# Choosing a substrate resistance against latch-up

In bulk CMOS, a parasitic npn and a parasitic pnp transistor feed each other's bases. The substrate resistance $R_s$ shunts the npn base-emitter junction and drains away injected current before it can turn the loop on. The task is to choose $R_s$ for a circuit at 400 K that must stay off while 5.13 mA enters the npn base node. The curves come from a two-transistor model with constant gains; solid branches are stable off states.

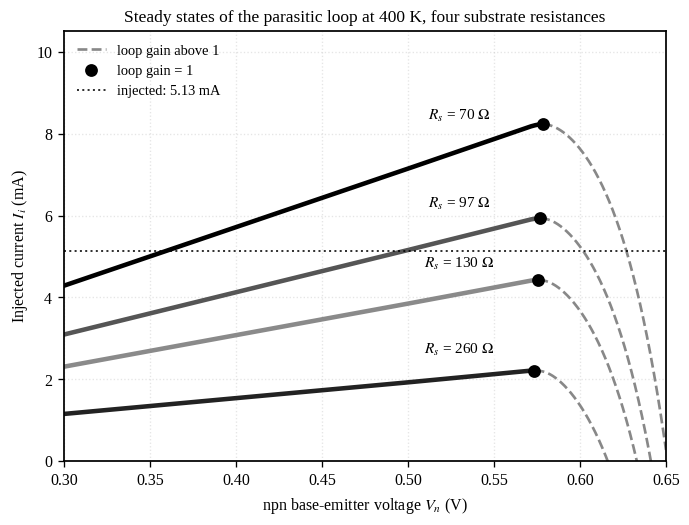

**1. Which of the four resistances are admissible?**

Those whose filled dot lies above the dotted line. The dot marks the trigger current, the largest injection for which an off state exists. Where the dotted line passes over the whole curve, no off state is left and the loop turns on.

**2. What is the largest admissible $R_s$, including values not drawn?**

The dots differ greatly in height but hardly in voltage: all sit near 0.575 V. The npn current grows exponentially with $V_n$, and its drop across the well resistance drives the pnp exponentially in turn. A few millivolts therefore make up for a large change in $R_s$. Up to the dot, nearly all the injected current flows through the shunt, so

$$R_{s,\max}\approx\frac{0.575\ \text{V}}{5.13\ \text{mA}}\approx 112\ \Omega.$$

**3. The specification now asks for a trigger current 1.5 times the injected current. Which drawn value do you choose?**

The limit falls to $112/1.5\approx 75\ \Omega$, so only the top curve qualifies. Check it at its dot, which must clear 7.7 mA.

**4. With the injection held at 5.13 mA, a disturbance briefly raises $V_n$. How much more does the choice of 70 Ω tolerate than 97 Ω?**

Follow the dotted line from the solid branch to the dashed branch of the same curve. Suppose the pnp follows $V_n$ without delay. Between the two crossings, the curve lies above the dotted line: holding that voltage would take more current than is supplied, so $V_n$ falls back. Beyond the dashed crossing the balance reverses and $V_n$ runs away. The horizontal distance is thus the tolerated excursion.

For 97 Ω it is about 0.10 V. Measure it for 70 Ω and you find more than twice that, although the resistance is only 28% lower. Most of the gain comes from the left-hand crossing: the off state follows $V_n\approx I_iR_s$, while the exponential currents hold the runaway threshold nearly in place.

So 70 Ω meets the current margin and also buys a disproportionate voltage margin. If it is triggered nonetheless, the model gives a holding voltage of 5.06 V, which a 3.3 V supply cannot sustain; at 130 Ω the holding voltage is 3.10 V, and latch-up could persist.

Run time: the run behind this needed 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
